# Symmetry operators on functions: limits and scaling for four hydrogen orbitals

## The representation and its dual

**Student:** A symmetry operation $R$ takes the point $\mathbf r$ to $R\mathbf r$. Why should its action on a function contain $R^{-1}$?

**Lecturer:** Let the operations form a group of real orthogonal $3\times3$ matrices. They move objects while the axes stay fixed, and in a product $RS$ the factor $S$ acts first. The moved function must have at $R\mathbf r$ the value that the original had at $\mathbf r$, so

$$(P_Rf)(\mathbf r)=f(R^{-1}\mathbf r).$$

This operator is linear, and two of them compose as

$$(P_RP_Sf)(\mathbf r)=(P_Sf)(R^{-1}\mathbf r)=f(S^{-1}R^{-1}\mathbf r)=f\big((RS)^{-1}\mathbf r\big).$$

Hence $P_RP_S=P_{RS}$. The alternative $(Q_Rf)(\mathbf r)=f(R\mathbf r)$ gives $(Q_RQ_Sf)(\mathbf r)=f(SR\mathbf r)$, which reverses the order.

**Student:** Those are operators on an infinite-dimensional space. I don't see any matrices yet.

**Lecturer:** Take finitely many linearly independent functions $f_j$ whose span every $P_R$ maps into itself. There are then unique numbers $D_{ij}(R)$ with

$$P_Rf_j=\sum_i f_i\,D_{ij}(R),$$

so column $j$ holds the image of $f_j$. Applying two operators gives

$$P_RP_Sf_j=\sum_k(P_Rf_k)D_{kj}(S)=\sum_i f_i\sum_kD_{ik}(R)D_{kj}(S).$$

The left side is $P_{RS}f_j$, and independence lets us equate coefficients:

$$D(R)D(S)=D(RS).$$

The identity operation has the unit matrix $I$, so $D(R^{-1})=D(R)^{-1}$. For $\psi=\sum_jf_jc_j$ we find $P_R\psi=\sum_if_i\sum_jD_{ij}c_j$. The column of coefficients therefore transforms as $c\to D(R)c$.

**Student:** Then the rule that reads off a coefficient should transform with $D$ too.

**Lecturer:** That rule is the linear functional $\ell_j$ with $\ell_j(f_i)=\delta_{ij}$, and the $\ell_j$ form the dual basis. Moving a functional and a function together must preserve the value, so we define $(P_R\ell)(\psi)=\ell(P_R^{-1}\psi)$. Then $(P_R\ell_j)(f_i)=D_{ji}(R^{-1})$, which means

$$P_R\ell_j=\sum_i\ell_i\,\big[D(R)^{-\mathsf T}\big]_{ij},$$

where $-\mathsf T$ denotes the inverse transpose. Inversion and transposition each reverse a product, so these matrices also form a representation.

## Four hydrogen 1s orbitals

**Student:** Show me a basis that meets your premises.

**Lecturer:** Take a regular tetrahedron as a model of the process gases silane, SiH₄, and methane, CH₄. Put the central atom at the origin and the hydrogens at $\mathbf r_j=b\,\mathbf n_j/\sqrt3$, with

$$\mathbf n_1=(1,1,1),\quad \mathbf n_2=(-1,1,-1),\quad \mathbf n_3=(-1,-1,1),\quad \mathbf n_4=(1,-1,-1).$$

The orbitals are

$$f_j(\mathbf r)=\phi(\mathbf r-\mathbf r_j),\qquad \phi(\mathbf r)=\frac{e^{-r/a}}{\sqrt{\pi a^3}}.$$

We assume a bond length $b$ of 1.5 Å for the silane model and 1.1 Å for the methane model, and an assumed decay length $a$ of 0.53 Å for both. The numerical results belong to these models.

For $b>0$ each orbital has a cusp at its own site, where the other three are smooth, so the four are independent. Orthogonality of $R$ gives $|R^{-1}\mathbf r-\mathbf r_j|=|\mathbf r-R\mathbf r_j|$, so $P_R$ carries an orbital to the moved site.

Let $S_4$ be a counterclockwise quarter turn about $z$ followed by reflection in the $xy$ plane: $(x,y,z)\to(-y,x,-z)$. It cycles the sites as $1\to2\to3\to4\to1$, so the span is closed and

$$D(S_4)=\begin{pmatrix}0&0&0&1\\1&0&0&0\\0&1&0&0\\0&0&1&0\end{pmatrix}.$$

The characters, meaning the traces, are $4,0,0,0$ for the identity, $S_4$, $S_4^2$ and $S_4^3$.

**Student:** Powers of $S_4$ commute. Your example cannot tell the two product orders apart.

**Lecturer:** Then add the rotation $C_3:(x,y,z)\to(z,x,y)$, which fixes site 1 and cycles $2\to3\to4\to2$. The product $S_4C_3$ sends site 1 to site 2, whereas $C_3S_4$ sends it to site 3. Correspondingly, the first column of $D(S_4)D(C_3)$ has its 1 in row 2, and that of $D(C_3)D(S_4)$ has it in row 3.

## Dimensional analysis

**Student:** You introduced two lengths, and neither appears in $D$. Surely it matters how much the orbitals overlap.

**Lecturer:** Each orbital has dimension $(\text{length})^{-3/2}$, so $D$ and the overlap matrix $G_{ij}=\langle f_i|f_j\rangle=\int f_if_j\,d^3r$ are dimensionless. They can depend on $a$ and $b$ through the ratio alone. With the H–H distance $d=\sqrt{8/3}\,b$, we choose

$$\rho=d/a.$$

The permutation of sites is the same for every $\rho>0$, so $D$ is constant, with no corrections at either end.

The overlap does vary. For two sites use the spheroidal coordinates $\mu$ and $\nu$, the sum and the difference of the distances to them divided by $d$. After the azimuthal integration the volume element is $(\pi d^3/4)(\mu^2-\nu^2)\,d\mu\,d\nu$, and the overlap is

$$s=\frac{\rho^3}{4}\int_1^\infty\! d\mu\int_{-1}^1\! d\nu\,(\mu^2-\nu^2)e^{-\rho\mu}=e^{-\rho}\left(1+\rho+\frac{\rho^2}{3}\right).$$

Since $ds/d\rho=-\rho(1+\rho)e^{-\rho}/3$ is negative, $s$ falls monotonically from 1 to 0. All six pairs have the same separation, so

$$G=(1-s)I+sJ,$$

where $J$ is the matrix of ones. The eigenvalues of $G$ are $1+3s$, once, and $1-s$, three times.

**Student:** If $D$ ignores $s$, what does $s$ control?

**Lecturer:** It controls the dual basis. For real functions, write $\ell_j(\psi)=\langle g_j|\psi\rangle$ with $g_j=\sum_if_i(G^{-1})_{ij}$. Using $J^2=4J$ to invert $G$ gives

$$g_j=\frac{1}{1-s}\left(f_j-\frac{s}{1+3s}\sum_if_i\right).$$

The change of variables $\mathbf r\to R\mathbf r$ has unit Jacobian, so $P_R$ preserves overlaps and $D^{\mathsf T}GD=G$. The $g_j$ therefore transform with $GDG^{-1}=D^{-\mathsf T}$, as the functionals do. Their squared norm is

$$N=(G^{-1})_{jj}=\frac{1}{4(1+3s)}+\frac{3}{4(1-s)}.$$

By the Cauchy–Schwarz inequality, a change $\delta\psi$ alters a coefficient by at most $\sqrt N\,\|\delta\psi\|$. Thus $N$ measures how sensitive the expansion is.

## Small separation

**Student:** Then let $\rho$ go to zero. The four orbitals become one, and a single spherical function has character 1 under $S_4$. Your character is 0, so the limit contradicts you.

**Lecturer:** At $\rho=0$ the premise of independence fails, and $N$ shows how that point is approached. Expanding the exponential gives

$$s=1-\frac{\rho^2}{6}+\frac{\rho^4}{24}-\frac{\rho^5}{45}+O(\rho^6).$$

It follows that $1/(1-s)=6/\rho^2+3/2-4\rho/5+O(\rho^2)$ and $1/(1+3s)=1/4+O(\rho^2)$, so

$$N=\frac{9}{2\rho^2}+\frac{19}{16}-\frac{3\rho}{5}+O(\rho^2).$$

The norm of each dual function diverges as $1/\rho$ while its transformation matrix stays fixed.

**Student:** That still doesn't say where three dimensions go.

**Lecturer:** Form the combinations

$$F_0=\frac12\sum_jf_j,\qquad F_\alpha=\frac12\sum_j n_{j\alpha}f_j\quad(\alpha=x,y,z).$$

Their coefficient columns are orthonormal eigenvectors of $G$, so $\|F_0\|^2=1+3s$ and $\|F_\alpha\|^2=1-s$. Relabelling the permuted sites in each sum gives

$$P_RF_0=F_0,\qquad P_RF_\alpha=\sum_\beta F_\beta R_{\beta\alpha}.$$

Under $S_4$, the function $F_0$ is unchanged (species $A$), $F_z$ changes sign ($B$), and $F_x\to F_y$, $F_y\to-F_x$ (the real pair $E$).

Now expand in $b$ at fixed $a$ and fixed $\mathbf r\ne0$. The site sums are $\sum_j\mathbf n_j=0$, $\sum_jn_{j\alpha}n_{j\beta}=4\delta_{\alpha\beta}$ and $\sum_jn_{jx}n_{jy}n_{jz}=4$, and cubic sums with a repeated index vanish. Taylor's theorem yields

$$F_0=2\phi+\frac{b^2}{3}\nabla^2\phi+O(b^3),$$

$$F_z=-\frac{2b}{\sqrt3}\,\partial_z\phi+\frac{2b^2}{3}\,\partial_x\partial_y\phi+O(b^3),$$

with $F_x$ and $F_y$ following by cyclic exchange. The leading term of $F_z$ is $z$ times a radial function, and its correction is $xy$ times a radial function. Both change sign under $S_4$.

The three $F_\alpha$ shrink in norm as $\rho/\sqrt6$, but divided by $b$ they tend to three independent p-type functions. The limiting space holds one s-type and three p-type functions, with character $1+\operatorname{tr}S_4=0$. Setting $b=0$ before dividing discards the p-type functions and their contribution of $-1$.

## Large separation and the crossover

**Student:** At large $\rho$ the overlap is exponentially small. Can I treat the basis as its own dual?

**Lecturer:** You can in the limit, and the corrections follow from

$$s=\frac{\rho^2e^{-\rho}}{3}\left(1+\frac3\rho+\frac{3}{\rho^2}\right),\qquad G^{-1}=\sum_{k=0}^\infty(-s)^k(J-I)^k.$$

To first order, each dual function subtracts a little of its three neighbours:

$$g_j=f_j-s\sum_{i\ne j}f_i+O(s^2).$$

In $N$ the first-order terms cancel. Expanding its two fractions as geometric series with remainders gives

$$N=1+3s^2-6s^3+\frac{s^4}{4}\left(\frac{81}{1+3s}+\frac{3}{1-s}\right).$$

So $N-1$ decays as $\rho^4e^{-2\rho}/3$. The remainder is positive, so the first three terms underestimate $N$.

**Student:** "Small" and "large" mean nothing until you give me a boundary.

**Lecturer:** Each expansion supplies one. On the small side, the constant $19/16$ equals the leading term $9/(2\rho^2)$ at $\rho_1=\sqrt{72/19}$, which is 1.95. On the large side, $J-I$ has eigenvalues $3$ and $-1$, so the series for $G^{-1}$ converges if and only if $s<1/3$. Solving $s=1/3$ gives $\rho_c=$ 3.08, where $N=5/4$. We take the interval from $\rho_1$ to $\rho_c$ as the crossover. For our decay length it corresponds to bond lengths from 0.632 Å to 0.999 Å.

The table compares $N$ with the first three terms of the expansion for each regime.

| Case | $\rho$ | $s$ | $N$ | Small-$\rho$ form | Large-$\rho$ form |
|---|---|---|---|---|---|
| Strong overlap | 0.5 | 0.960 | 18.98 | 18.89 | – |
| Less strong overlap | 1 | 0.858 | 5.366 | 5.088 | – |
| Convergence boundary | 3.08 | 0.333 | 1.250 | – | 1.111 |
| Methane model | 3.39 | 0.277 | 1.174 | – | 1.103 |
| Silane model | 4.62 | 0.125 | 1.039 | – | 1.035 |

Both molecular models lie above $\rho_c$. The three-term form falls short of $N$ by 0.37% for the silane model and by 6.1% for the methane model, which is closer to the boundary.

Each three-term form approaches the exact $N$ on its own side of the plot against $\rho$, but both fall short in the crossover between $\rho_1=$ 1.95 and $\rho_c=$ 3.08, and far outside their regimes they even turn negative. The two points mark the methane model at $\rho=$ 3.39 and the silane model at $\rho=$ 4.62, both with $a=$ 0.53 Å, on the tail where $N$ descends towards 1.

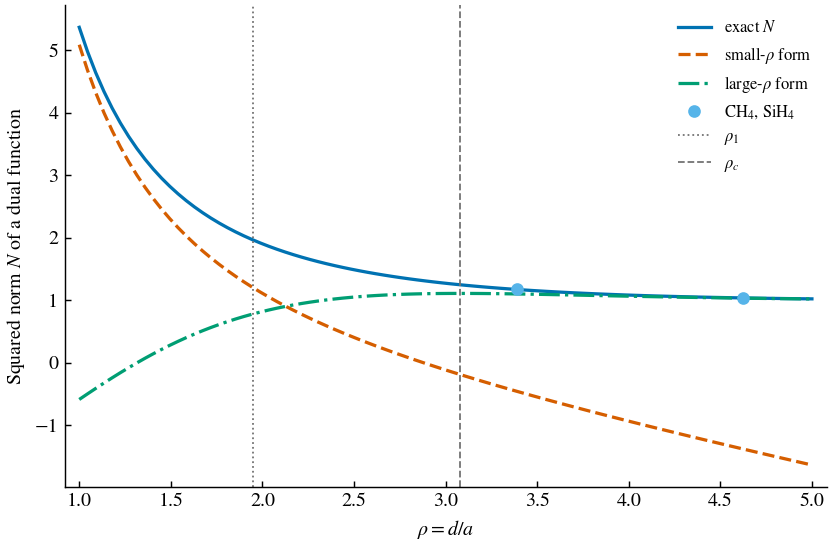

**Student:** In the silane model $N$ exceeds 1 by just 3.9%. I would simply use $\langle f_j|\psi\rangle$ as the coefficient.

**Lecturer:** Those projections form the column $Gc$, which differs from $c$ at first order in $s$. For $\psi=F_0$ you would overestimate every coefficient by the factor $1+3s$. That factor is 1.38 in the silane model and 1.83 in the methane model. Moreover, the projections transform with the dual matrix, because $GDc=D^{-\mathsf T}Gc$.

## Rescaling one basis function

**Student:** But a permutation matrix equals its inverse transpose. In this example your distinction has no content.

**Lecturer:** Then replace $f_1$ by $\lambda f_1$ with $\lambda>0$, leaving the span and the operators unchanged. With $\Lambda=\operatorname{diag}(\lambda,1,1,1)$, the new matrices are $G'=\Lambda G\Lambda$ and

$$D'(S_4)=\Lambda^{-1}D(S_4)\Lambda=\begin{pmatrix}0&0&0&1/\lambda\\\lambda&0&0&0\\0&1&0&0\\0&0&1&0\end{pmatrix}.$$

The inverse transpose is the same matrix with $\lambda$ and $1/\lambda$ exchanged. A similarity transformation preserves products and traces, so the multiplication law and the characters survive.

Measure the difference with the Frobenius norm, the square root of the sum of squared entries:

$$\Delta=\big\|D'-D'^{-\mathsf T}\big\|=\sqrt2\,\left|\lambda-\frac1\lambda\right|.$$

It is independent of $\rho$ and has three regimes:

- For $\lambda=1+\varepsilon$ with small $\varepsilon$, $\Delta=2\sqrt2\,|\varepsilon|\,[1-\varepsilon/2+O(\varepsilon^2)]$.
- For large $\lambda$, $\Delta=\sqrt2\,\lambda\,(1-\lambda^{-2})$ grows linearly.
- For small $\lambda$, $\Delta=\sqrt2\,\lambda^{-1}(1-\lambda^2)$ diverges as the first basis function vanishes.

Define the crossovers by $\Delta=2$, the norm of the permutation matrix itself. They lie at $\lambda=(\sqrt6\pm\sqrt2)/2$, that is, at 1.93 and 0.518.

**Student:** What goes wrong if I use $D'$ for the dual basis anyway?

**Lecturer:** A functional with component column $w$ has the value $w^{\mathsf T}c$ on the function with coefficients $c$. The correct rule preserves it, since $(D'^{-\mathsf T}w)^{\mathsf T}D'c=w^{\mathsf T}c$. Your rule inserts

$$D'^{\mathsf T}D'=\operatorname{diag}(\lambda^2,1,1,\lambda^{-2})$$

between the two columns. Take the first basis function and its own dual functional, with $\lambda=$ 1.1. Here $\Delta$ is 0.270, against 0.269 from the expansion about $\lambda=1$, and your rule turns the value 1 into 1.21 after a single $S_4$.

The laws $D(R)D(S)=D(RS)$, $c\to Dc$ and $w\to D^{-\mathsf T}w$ rest on a group of operations and an independent basis with a closed span. In the tetrahedral model those premises hold for every finite $\rho>0$ and $\lambda>0$.